\section*{Dwell times of threshold telegraph noise in a NAND flash cell}

\textbf{Model.} An n-channel cell at constant bias and temperature has one electron trap. Trap empty: low threshold, capture rate $1/\tau_c$. Trap filled: high threshold, emission rate $1/\tau_e$. Both rates are constant and dwell times are independent.

\textbf{Illustrative record.} There are $n=10000$ complete low-threshold dwell times $t$ with sample mean $\bar t_c=10.0$ ms. The high-threshold sample mean is $\bar t_e=30.0$ ms. The low-threshold histogram has bins of equal width $w=0.1$ in $u=\ln(t/1\,\mathrm{ms})$, centred at $t_k$. The density in $u$ is taken as constant across a bin. Three of the bins:

\begin{center}
\begin{tabular}{lccc}
$k$ & 1 & 2 & 3\\
$t_k$ (ms) & 2 & 20 & 40\\
count $N_k$ & 164 & 271 & 73
\end{tabular}
\end{center}

\subsection*{Wrong attempt (contains an error; its answer is false)}

A constant rate gives $p(t)=e^{-t/\tau_c}/\tau_c$, so the counts are fitted with
\begin{equation}
N_k=C\,e^{-t_k/\tau_c},\qquad C\ \text{the same for all bins}.
\label{eq:slip}
\end{equation}
Bins 2 and 3 then give
\begin{equation}
\tau_{\mathrm{wrong}}=\frac{t_3-t_2}{\ln(N_2/N_3)}=15.2\ \mathrm{ms}.
\label{eq:wrong}
\end{equation}

\subsection*{Symptom}

Law \eqref{eq:slip} falls with $t$, but the counts rise from bin 1 to bin 2. Scaled to bin 2, it predicts 882 counts in bin 1, where 164 were recorded.

\subsection*{Faulty line}

Line \eqref{eq:slip} is at fault. A common $C$ needs bins of equal width in $t$. Here the width in $t$ is $w\,t_k$, so the prefactor grows as $t_k$.

\subsection*{Mended derivation}

The survival probability obeys $dS/dt=-S/\tau_c$ with $S(0)=1$, hence
\begin{equation}
p(t)=-\frac{dS}{dt}=\frac{e^{-t/\tau_c}}{\tau_c},\quad
\langle t\rangle=\tau_c,\quad \langle t^2\rangle=2\tau_c^2,\quad \sigma_t=\tau_c .
\end{equation}
The density in $u$ is
\begin{equation}
g=p\,\frac{dt}{du}=\frac{t}{\tau_c}\,e^{-t/\tau_c},\qquad
\frac{dg}{du}=\Bigl(1-\frac{t}{\tau_c}\Bigr)g ,
\end{equation}
which peaks at $t=\tau_c$. Fitting $N_k=n\,w\,g(t_k)$ to bins 2 and 3 gives
\begin{equation}
\tau_{\mathrm{fit}}=\frac{t_3-t_2}{\ln\bigl(N_2t_3/(N_3t_2)\bigr)}=9.98\ \mathrm{ms}.
\label{eq:right}
\end{equation}
Scaled to bin 2, this law predicts 165 counts in bin 1.

The wrong law \eqref{eq:slip} and the mended law are compared with the three recorded counts, for bins of width $w=0.1$ in $u$; each law is scaled to bin 2 and has its own fitted dwell time, 15.2 ms and 9.98 ms. Both pass through bins 2 and 3, but towards shorter times the wrong law keeps rising, while the mended one peaks at $t=\tau_{\mathrm{fit}}$ and then falls to meet the count in bin 1.

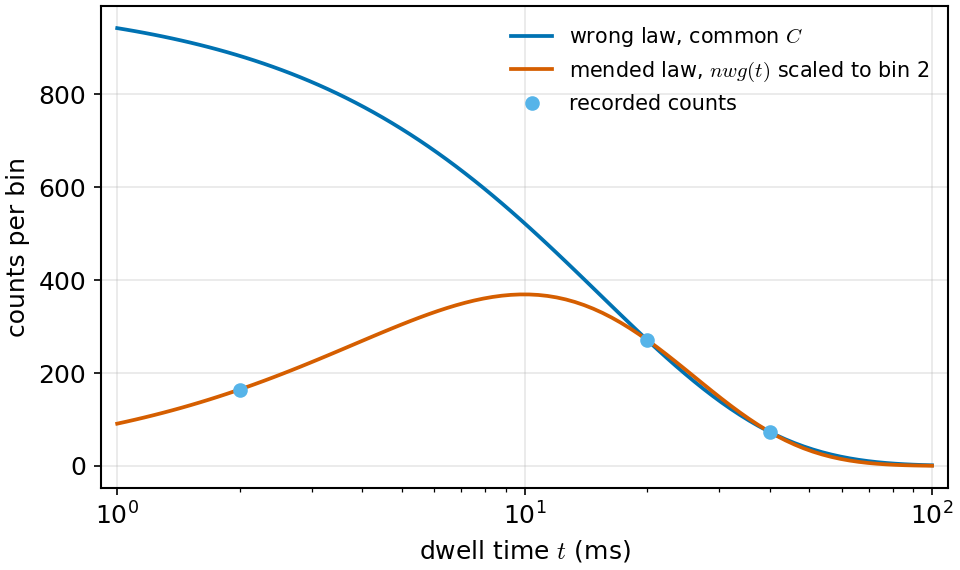

All $n$ dwell times enter the likelihood $L$:
\begin{equation}
\ln L=-n\ln\tau_c-\frac{n\bar t_c}{\tau_c},\qquad
\frac{d\ln L}{d\tau_c}=\frac{n(\bar t_c-\tau_c)}{\tau_c^2}.
\end{equation}
The slope changes from positive to negative at $\tau_c=\bar t_c$, so the maximum-likelihood estimate is the sample mean. Its variance is $\tau_c^2/n$, so its relative standard error is $1/\sqrt n=1.00\,\%$.

In the steady state the trap is empty with probability $P_0$ and filled with $P_1=1-P_0$. Balance, $P_0/\tau_c=P_1/\tau_e$, gives $P_0=\tau_c/(\tau_c+\tau_e)$. Captures and emissions together occur at the mean rate
\begin{equation}
\nu=\frac{P_0}{\tau_c}+\frac{P_1}{\tau_e}=\frac{2}{\tau_c+\tau_e}.
\label{eq:rate}
\end{equation}

\subsection*{Size of the error}

Equations \eqref{eq:wrong} and \eqref{eq:right} give
\begin{equation}
\frac1{\tau_{\mathrm{wrong}}}=\frac1{\tau_{\mathrm{fit}}}-\frac{\ln(t_3/t_2)}{t_3-t_2}.
\end{equation}
The slip makes the dwell time 52.5\,\% longer than $\bar t_c$, which exceeds the standard error of 1.00\,\%. With $\tau_e=\bar t_e$ in \eqref{eq:rate}, the transition rate becomes 44.2 s$^{-1}$ instead of 50.0 s$^{-1}$, too low by 11.6\,\%.